# Growth of the rubbery modulus after gelation

## Model and notation

A crosslinker $\mathrm{A}_4$ carries four groups A. A linear linker $\mathrm{B}_2$ carries one group B at each end. Each reaction joins one A to one B. The molar concentrations $[\mathrm{A}_4]$ and $[\mathrm{B}_2]$ count the units as mixed, reacted or not. Volume and temperature $T$ are constant; $k_B$ is the Boltzmann constant and $R$ the gas constant.

The mixing ratio $r$ is the number of A groups per B group. The conversions $p_A$ and $p_B$ are the reacted fractions of the two kinds of group. Equal numbers of A and B react, so

$$r=\frac{4[\mathrm{A}_4]}{2[\mathrm{B}_2]},\qquad p_B=r\,p_A .$$

Statistical premises:

- **S1.** All groups of one kind are equally reactive.
- **S2.** Groups react independently of one another.
- **S3.** The sample is infinite and has no loops of finite size. Followed outward from any unit, the structure is a tree; circuits close at infinity.

The *gel* is the infinite molecule, and the *sol* is the set of finite molecules. A *link* is a linker with both ends reacted; it joins two crosslinkers. The *branch* of a group is everything attached through that group, looking away from the unit that carries it. An unreacted group has an empty branch, which counts as finite.

## Problem 1. The gel point

(a) Find the probability $a$ that an A group leads through a link to another crosslinker, and the number of links per crosslinker.

(b) Find the mean number of crosslinkers in a branch and the conversion at which it diverges.

(c) For which $r$ can the reaction pass this point?

**Solution.**

(a) The A group must have reacted, with probability $p_A$. The far end of its linker must have reacted too, with probability $p_B$. By S2,

$$a=p_Ap_B=r\,p_A^2 . \tag{1}$$

A crosslinker holds $4a$ link ends on average. A link has two ends, so there are $2a$ links per crosslinker.

(b) Sort the crosslinkers of a branch into generations by the number of links that separate them from the starting group. The first generation holds $a$ crosslinkers on average. Each member offers three further A groups, so each generation is on average $3a$ times the one before. The mean total is

$$\sum_{n=1}^{\infty}a\,(3a)^{n-1}=\frac{a}{1-3a}\qquad(3a<1).$$

It diverges at the *gel point*,

$$a_c=\frac13,\qquad p_c=\frac{1}{\sqrt{3r}} , \tag{2}$$

where $p_c$ is the critical value of $p_A$.

(c) For $r\le1$ the A groups run out first: $p_A\le1$ and $a\le r$. For $r\ge1$ the B groups run out first: $p_A\le1/r$ and $a\le1/r$. Passing $a_c$ therefore requires $1/3<r<3$.

## Problem 2. The finite-branch probability

Let $P$ be the probability that the branch of a randomly chosen A group is finite. Find $P$ for $0<a\le1$, and justify the choice of root.

**Solution.**

Let $P_B$ be the same probability for a B group. An A group has a finite branch if it is unreacted, or if it is bonded to a linker whose far B group has a finite branch. A B group has a finite branch if it is unreacted, or if it is bonded to a crosslinker whose other three groups all have finite branches. By S2 and S3 these three branches are independent. Hence

$$P=1-p_A+p_AP_B,\qquad P_B=1-p_B+p_BP^3 . \tag{3}$$

Eliminate $P_B$ and use (1):

$$P=\varphi(P),\qquad \varphi(P)=1-a+aP^3 .$$

Since $1-P^3=(1-P)(1+P+P^2)$, this factorises as

$$(1-P)\left[1-a\,(1+P+P^2)\right]=0 .$$

One root is $P=1$. The bracket vanishes when $(P+\tfrac12)^2=1/a-\tfrac34$, which has one non-negative root for $0<a\le1$. On $0\le P\le1$ the sum $1+P+P^2$ rises from 1 to 3. That root therefore lies below 1 for $a>1/3$ and above 1 for $a<1/3$.

To choose, let $P_n$ be the probability that generation $n$ of the branch is empty. Then $P_{n+1}=\varphi(P_n)$, starting from $P_0=0$. A branch is finite when some generation is empty, so $P_n$ increases to $P$. Because $\varphi$ is increasing, a sequence that starts at or below a non-negative fixed point stays at or below it. Thus $P$ is the smallest non-negative root.

For $a\le1/3$ this gives $P=1$: there is no gel. For $a>1/3$,

$$\boxed{P=\sqrt{\frac{1}{r\,p_A^2}-\frac34}-\frac12} \tag{4}$$

which falls from 1 at the gel point to 0 at $a=1$.

Write $q=1-P$ for the probability of an infinite branch. Past the gel point, two forms of the fixed-point equation will be used:

$$q=a\,(1-P^3),\qquad \frac1a=1+P+P^2=3-3q+q^2 . \tag{5}$$

## Problem 3. Anatomy of the gel

(a) Classify linkers and crosslinkers by their number of infinite branches.

(b) Call a crosslinker with three or four infinite branches an *active junction*. Call a chain of links that runs from one active junction to the next an *active strand*. Find their numbers per crosslinker, $\mu$ and $\nu$.

(c) Find the mean number of links in an active strand.

**Solution.**

(a) A linker has two independent branches. With neither infinite it is in the sol. With one infinite it dangles from the gel. With both infinite it belongs to the *backbone*. The three fractions are

$$f_{\rm sol}=P_B^2,\qquad f_{\rm dang}=2P_B(1-P_B),\qquad f_{\rm back}=(1-P_B)^2, \tag{6}$$

where $1-P_B=p_B(1-P^3)$ by (3).

A crosslinker has four independent branches. The probability that $m$ of them are infinite is binomial:

$$X_m=\binom4m q^mP^{4-m}. \tag{7}$$

| $m$ | $X_m$ | Role of the crosslinker |
|---|---|---|
| 0 | $P^4$ | in the sol |
| 1 | $4qP^3$ | in a dangling tree |
| 2 | $6q^2P^2$ | inside an active strand |
| 3 | $4q^3P$ | active junction of three strands |
| 4 | $q^4$ | active junction of four strands |

(b) An active junction with $m$ infinite branches holds $m$ strand ends, and each strand has two ends. With $q=1-P$,

$$\mu=X_3+X_4=q^3(1+3P),\qquad \nu=\tfrac12(3X_3+4X_4)=2q^3(1+2P). \tag{8}$$

(c) Every infinite branch of a crosslinker with $m\ge2$ begins with a backbone link. The mean of $m$ is $4q$, so the number of backbone links per crosslinker is

$$b=\tfrac12(2X_2+3X_3+4X_4)=\tfrac12(4q-X_1)=2q\,(1-P^3).$$

As a check, there are $2/r$ linkers per crosslinker. Equation (6) then gives $b=(2/r)f_{\rm back}=2a(1-P^3)^2$, which is the same by (5).

The mean number of links per active strand is

$$\bar n=\frac b\nu=\frac{1+P+P^2}{q\,(1+2P)} . \tag{9}$$

It equals 1 at $a=1$ and diverges as $1/q$ at the gel point. The elastic calculation must therefore allow for strands of different lengths.

## Problem 4. Modulus of a phantom network

A network of volume $V$ has $N_s$ strands and $N_j$ mobile junctions. Each junction is connected through the network to anchor points on the sample surface. Elastic premises:

- **E1.** Strands are Gaussian. Strand $e$, with end-to-end vector $\mathbf d_e$, has free energy $\tfrac12\kappa_e|\mathbf d_e|^2$. Here $\kappa_e=3k_BT/\langle d_e^2\rangle_0$, and $\langle d_e^2\rangle_0$ is the mean-square size of the free strand.
- **E2.** Strands interact through their junctions and in no other way; they pass through one another. Junctions are points and fluctuate in thermal equilibrium. This defines a *phantom* network.
- **E3.** The anchors follow the imposed deformation gradient $\Lambda$, with $\det\Lambda=1$. Their number per volume vanishes in the limit of a large sample.
- **E4.** The undeformed state is the one in which the network formed. It is isotropic, and linking leaves the strands with their free size on average: the mean of $\kappa_e\langle|\mathbf d_e|^2\rangle$ over all strands is $3k_BT$.

Find the equilibrium shear modulus $G$.

**Solution.**

*Step 1: separate the fluctuations.* The sum

$$U=\tfrac12\sum_e\kappa_e|\mathbf d_e|^2$$

is quadratic in the $3N_j$ junction coordinates. Let $\bar{\mathbf d}_e$ be the strand vectors at its minimum, $U_{\min}$. Then $U$ equals $U_{\min}$ plus a positive quadratic form in the displacements of the junctions from that minimum. The coefficients of this form are set by the $\kappa_e$ and the connectivity; they do not contain the anchor positions. The Gaussian integral over the displacements is thus independent of $\Lambda$, and the free energy is

$$F=U_{\min}(\Lambda)+\text{const}.$$

*Step 2: deform.* The conditions for the minimum are linear in the positions and treat the three Cartesian components alike. If the anchors are mapped by $\Lambda$, so is the solution: $\bar{\mathbf d}_e\to\Lambda\bar{\mathbf d}_e$. With $\bar{\mathbf d}_e$ now denoting the undeformed values,

$$U_{\min}(\Lambda)=\tfrac12\sum_e\kappa_e|\Lambda\bar{\mathbf d}_e|^2 .$$

*Step 3: fix the undeformed value.* By E4, $\langle U\rangle=\tfrac32N_sk_BT$. By the equipartition theorem, the $3N_j$ quadratic fluctuation modes hold $\tfrac32N_jk_BT$ of this. The remainder is $U_{\min}$, so

$$\sum_e\kappa_e|\bar{\mathbf d}_e|^2=3\,(N_s-N_j)\,k_BT .$$

Isotropy shares the sum equally among the three axes and removes the cross terms. For Cartesian components $i$ and $l$,

$$\sum_e\kappa_e\,\bar d_{e,i}\,\bar d_{e,l}=(N_s-N_j)\,k_BT\,\delta_{il}.$$

*Step 4: shear.* Steps 1 to 3 give the change of free energy,

$$\Delta F=\tfrac12(N_s-N_j)\,k_BT\left[\operatorname{tr}(\Lambda^{\mathsf T}\Lambda)-3\right].$$

In simple shear of amount $\gamma$ the trace is $3+\gamma^2$. The shear stress is $\sigma=V^{-1}\,d\Delta F/d\gamma$, so

$$\sigma=G\gamma,\qquad G=k_BT\,\frac{N_s-N_j}{V}. \tag{10}$$

The stiffnesses $\kappa_e$ have dropped out. The modulus counts the excess of strands over junctions, whatever the strand lengths.

## Problem 5. Modulus as a function of conversion

Apply (10) to the gel, with the linkers as Gaussian strands. The sol is not anchored and adds nothing to $\Delta F$.

(a) Show that $N_s-N_j$ can be counted from active strands and active junctions, and find $G$.

(b) Check the result by counting the whole gel.

**Solution.**

(a) Count every crosslinker of the gel and every free linker tip as a junction. Two operations leave $N_s-N_j$ unchanged:

- Cutting off the outermost strand of a dangling tree removes one strand and one junction.
- Merging two strands that meet at a junction with no third strand also removes one strand and one junction.

Repeating the first operation removes all dangling trees. Repeating the second then removes all crosslinkers with $m=2$. The active junctions and active strands remain. The excess per crosslinker is therefore

$$g=\nu-\mu=\tfrac12X_3+X_4=2Pq^3+q^4 .$$

A junction of three strands contributes $1/2$, and a junction of four contributes 1. The number of crosslinkers per volume is $[\mathrm{A}_4]$ times the Avogadro constant, so (10) becomes

$$\boxed{G=RT\,[\mathrm{A}_4]\left[2P(1-P)^3+(1-P)^4\right]} \tag{11}$$

with $P$ from (4). This holds under S1–S3 and E1–E4 for $1/3\le r\,p_A^2\le1$. Below the gel point $P=1$ and $G=0$.

In compact form,

$$G=RT[\mathrm{A}_4]\,g,\qquad g=q^3(1+P)=q^3(2-q). \tag{12}$$

At $a=1$ every crosslinker is a junction of four strands: $\nu=2$, $\mu=1$ and $G=RT[\mathrm{A}_4]$.

(b) A linker attached at one end adds one strand and one tip, which cancel. It remains to count links and crosslinkers. A link is in the sol when the six other A groups on its two crosslinkers all have finite branches. A crosslinker is in the sol when its four branches are finite. Hence

$$g=2a\,(1-P^6)-(1-P^4).$$

By (5), $a(1-P^6)=q(1+P^3)$. Also $1-P^4=q(1+P+P^2+P^3)$. Then

$$g=q\,(1-P-P^2+P^3)=q\,(1-P)^2(1+P)=q^3(1+P),$$

in agreement with (12).

## Problem 6. The cube law

Measure the distance from the gel point by

$$\varepsilon=\frac{a}{a_c}-1=3r\,p_A^2-1\qquad\text{or}\qquad\delta=\frac{p_A}{p_c}-1 .$$

(a) Expand $G$ to leading order, with its first correction, in each variable.

(b) Show that the leading term in $\varepsilon$ is an upper bound. Find where it exceeds $G$ by 10 %.

**Solution.**

(a) Put $a=(1+\varepsilon)/3$ into (5):

$$q-\frac{q^2}{3}=\frac{\varepsilon}{1+\varepsilon}=\varepsilon-\varepsilon^2+O(\varepsilon^3).$$

Insert $q=\varepsilon+c_2\varepsilon^2+\dots$ and compare the terms in $\varepsilon^2$. This gives $c_2-\tfrac13=-1$, so

$$q=\varepsilon-\tfrac23\varepsilon^2+O(\varepsilon^3).$$

Then $q^3=\varepsilon^3(1-2\varepsilon+\dots)$ and $2-q=2(1-\tfrac12\varepsilon+\dots)$. Their product in (12) gives

$$\boxed{G=2RT[\mathrm{A}_4]\,\varepsilon^3\left[1-\tfrac52\varepsilon+O(\varepsilon^2)\right]} \tag{13}$$

At fixed $r$, $1+\varepsilon=(1+\delta)^2$. Thus $\varepsilon=2\delta+\delta^2$ and $\varepsilon^3=8\delta^3(1+\tfrac32\delta+\dots)$, while the bracket in (13) becomes $1-5\delta+\dots$. Therefore

$$G=16RT[\mathrm{A}_4]\,\delta^3\left[1-\tfrac72\delta+O(\delta^2)\right]. \tag{14}$$

The modulus starts as the cube of the distance from the gel point. Its value, slope and curvature all vanish there. The exponent is 3 in both variables, and the prefactor depends on which is used.

(b) Solve (5) for $\varepsilon$ and subtract $q$:

$$\varepsilon-q=\frac{q^2(2-q)}{3-3q+q^2}>0\qquad(0<q\le1).$$

Hence $g<2q^3<2\varepsilon^3$ everywhere past the gel point. Solving $2\varepsilon^3/g$ = 1.10 numerically, with $g$ from (4) and (12), gives $\varepsilon_*$ = 0.0388.

## Problem 7. Origin of the exponent

(a) Find $dg/da$ and interpret it as a count of new links.

(b) Find the logarithmic sensitivity $d\ln g/d\ln a$.

**Solution.**

(a) From (12) and (5),

$$\frac{dg}{dq}=2q^2(3-2q),\qquad\frac{da}{dq}=a^2(3-2q).$$

Divide, and use $q/a=1-P^3$:

$$\frac{dg}{da}=2\,(1-P^3)^2 . \tag{15}$$

The modulus therefore rises monotonically with $a$ past the gel point.

A step $da$ adds $2\,da$ links per crosslinker. The crosslinker at either end of a new link already belongs to the gel with probability $1-P^3$, through its other three groups. There are three cases:

- Sol to sol: the gel is unchanged.
- Sol to gel: a tree is attached, with as many strands as junctions, so $N_s-N_j$ is unchanged.
- Gel to gel: one strand is added and no junction, so $N_s-N_j$ rises by 1.

The last case has probability $(1-P^3)^2$, which reproduces (15).

Near the gel point $1-P^3\simeq3\varepsilon$ and $da=d\varepsilon/3$, so

$$g\simeq\int_0^\varepsilon2\,(3\varepsilon')^2\,\frac{d\varepsilon'}{3}=2\varepsilon^3 .$$

Each end of the new link supplies one power of $\varepsilon$, and the accumulation of links supplies the third. By (6), the fraction of linkers in the gel starts as $\varepsilon$ and the fraction in the backbone as $\varepsilon^2$. The modulus starts at the same point, $\varepsilon=0$, with the higher power $\varepsilon^3$.

(b) Combine (15) with (5) and (12):

$$\frac{d\ln g}{d\ln a}=\frac{2q^2/a}{q^3(1+P)}=\frac{2}{a\,(1-P^2)} . \tag{16}$$

Near the gel point $1-P^2\simeq2\varepsilon$, and the sensitivity diverges as $3/\varepsilon$.

## Problem 8. Growth in time

Take $r<1$. Assume second-order kinetics: the concentration of free A falls at the rate $k_2[\mathrm A][\mathrm B]$, where $[\mathrm A]$ and $[\mathrm B]$ refer to unreacted groups and $k_2$ is constant. The reaction starts at $t=0$, and the sample cures undeformed. Let $G(t)$ be the equilibrium modulus of the network that exists at time $t$. Find the gel time and the initial growth of $G(t)$.

**Solution.**

The free groups have concentrations $[\mathrm A]=4[\mathrm{A}_4](1-p_A)$ and $[\mathrm B]=2[\mathrm{B}_2](1-rp_A)$. With $k=2k_2[\mathrm{B}_2]$,

$$\frac{dp_A}{dt}=k\,(1-p_A)(1-rp_A).$$

Separate the variables and use partial fractions:

$$t=\frac{1}{(1-r)k}\ln\frac{1-rp_A}{1-p_A},\qquad p_A=\frac{e^{(1-r)kt}-1}{e^{(1-r)kt}-r}. \tag{17}$$

The gel time $t_g$ is the value of $t$ at $p_A=p_c$. It is finite for $r>1/3$. Just after it, $\delta\simeq(t-t_g)/\tau$, with

$$\frac1\tau=\frac{1}{p_c}\left.\frac{dp_A}{dt}\right|_{p_c}=\frac{k\,(1-p_c)(1-rp_c)}{p_c}.$$

The leading term of (14) gives

$$G(t)\simeq16RT[\mathrm{A}_4]\left(\frac{t-t_g}{\tau}\right)^3 . \tag{18}$$

At long times $p_A\to1$ and $a\to r$, so $\varepsilon\to3r-1$. A mixture with $r$ slightly above $1/3$ stays just past its gel point when the reaction is complete.

## Problem 9. Cure of a silicone gel

A model silicone gel consists of a crosslinker with four Si–H groups (A) and a siloxane chain with two vinyl ends (B). It is taken to obey S1–S3, E1–E4 and the kinetics of Problem 8. Its assumed parameters are:

- crosslinker molar mass $M_A$ = 0.3 kg/mol;
- linker molar mass $M_B$ = 10 kg/mol;
- density $\rho$ = 1000 kg/m³, independent of $r$ and of conversion;
- rate constant $k$ = 0.002 s⁻¹.

It is mixed at $r$ = 0.4 and held at $T$ = 300 K. All results below belong to this model.

(a) Find the modulus scale $RT[\mathrm{A}_4]$, the critical conversion and the gel time.

(b) Tabulate the growth of $G$ and compare it with the cube law.

(c) When does $G$ reach half its final value?

**Solution.**

(a) The mass balance is $\rho=M_A[\mathrm{A}_4]+M_B[\mathrm{B}_2]$, with $[\mathrm{B}_2]=2[\mathrm{A}_4]/r$. Hence

$$[\mathrm{A}_4]=\frac{\rho\,r}{2M_B+rM_A}. \tag{19}$$

This gives $[\mathrm{A}_4]$ = 19.9 mol/m³ and $RT[\mathrm{A}_4]$ = 49.6 kPa. Equation (2) gives $p_c$ = 0.9129. Problem 8 then gives $t_g$ = 1655 s and $\tau$ = 8252 s.

(b) For each time take $p_A$ from (17), $P$ from (4) and $G$ from (11). The last column is the leading term of (13).

| $t$ (s) | $p_A$ | $\varepsilon$ | $P$ | $G$ (Pa) | $2RT[\mathrm{A}_4]\varepsilon^3$ (Pa) |
|---|---|---|---|---|---|
| 1700 | 0.9177 | 0.0106 | 0.9895 | 0.115 | 0.119 |
| 1800 | 0.9275 | 0.0322 | 0.9685 | 3.06 | 3.32 |
| 2000 | 0.9435 | 0.0683 | 0.9347 | 26.8 | 31.6 |
| 2500 | 0.9695 | 0.128 | 0.8819 | 154 | 208 |
| 3500 | 0.9909 | 0.178 | 0.8401 | 373 | 563 |
| $\infty$ | 1 | 0.200 | 0.8229 | 502 | 793 |

The first two rows have $\varepsilon<\varepsilon_*$, and there the cube law is within 10 % of $G$. At full cure it is too high by a factor of 1.58, so the final modulus has to be taken from (11). The cube law in time, (18), gives 0.129 Pa for the first row.

From the first row to the last, $p_A$ rises by 0.082 and the modulus by a factor of 4400.

(c) The final value of $g$ is $g_\infty$ = 0.0101. Solving $q^3(2-q)=g_\infty/2$ gives $q$ = 0.140. Equations (5) and (1) give $p_A$ = 0.9805, and (17) gives $t$ = 2865 s, or 1.73 times the gel time. Half of the final modulus comes from the last 2.0 % of the A groups.

The modulus leaves zero at $t_g$ with no slope, then steepens, and levels off at 502 Pa as the A groups run out. The plot shows (11) and the leading term of (13) against time, for $r$ = 0.4, $T$ = 300 K and $k$ = 0.002 s⁻¹. The cube law follows the onset but stays above $G$, and the gap widens until the cube law levels off at 793 Pa.

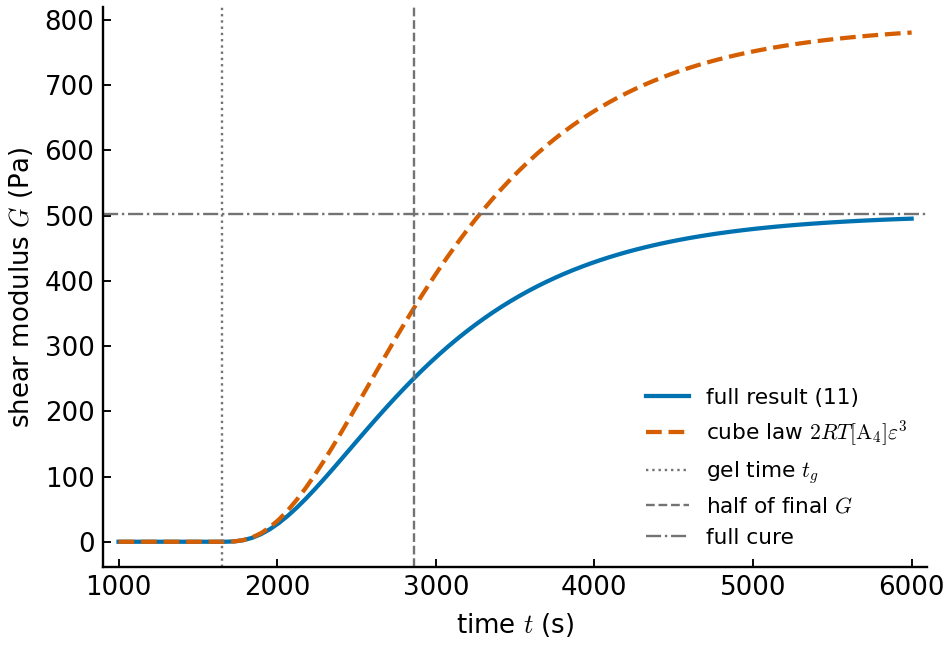

## Problem 10. The cured gel on a chip

The gel of Problem 9 cures completely in a gap of height $h$ = 100 µm between a chip and a lid. The lid is then displaced sideways by $u$ = 10 µm at the same temperature. Treat the deformation as uniform simple shear.

(a) Find the structure of the cured gel and the equilibrium shear stress on the chip.

(b) Find the effect of a relative error of ±2 % in $r$.

(c) Which mixing ratios below 1 give a gel with a stress of at most 100 Pa?

**Solution.**

(a) With $p_A=1$, (3) gives $P_B=P$ = 0.8229. By (6), 67.7 % of the linkers are in the sol, 29.2 % dangle and 3.14 % form the backbone.

By (8), 1.93 % of the crosslinkers are active junctions, and 94.9 % of these join three strands. By (9), an active strand holds 5.33 links on average.

The modulus is $G$ = 502 Pa. The shear is $\gamma=u/h$ = 0.10, so (10) gives $\sigma$ = 50.2 Pa. The same ingredients, fully cured at $r=1$, have $g=1$ and $G$ = 123 kPa. At equal shear they would load the chip 245 times as much.

(b) At full cure $a=r$. Add the logarithmic derivative of (19) to (16):

$$\frac{d\ln G}{d\ln r}=\frac{2M_B}{2M_B+rM_A}+\frac{2}{r\,(1-P^2)} .$$

The first term, 0.994, comes from the crosslinker concentration. The second, 15.5, comes from the connectivity. The total is 16.5.

For the finite error, evaluate (4), (11) and (19) at the shifted ratios:

| $r$ | $G$ (Pa) | $\sigma$ (Pa) |
|---|---|---|
| 0.392 | 353 | 35.3 |
| 0.4 | 502 | 50.2 |
| 0.408 | 685 | 68.5 |

The low ratio reduces modulus and stress by 30 %. The high ratio raises them by 36 %.

(c) The stress limit requires $G\le$ 1 kPa. Both terms of the derivative in (b) are positive, so $G$ rises monotonically with $r$ on $1/3<r\le1$ and meets the limit once. Solving (4), (11) and (19) with $p_A=1$ gives $r_{\max}$ = 0.419. The admissible range is

$$\tfrac13<r\le r_{\max}.$$

Relative to the nominal ratio, a shortfall of 16.7 % in $r$ leaves the model silicone without a gel, and an excess of 4.8 % brings the stress on the chip to its limit.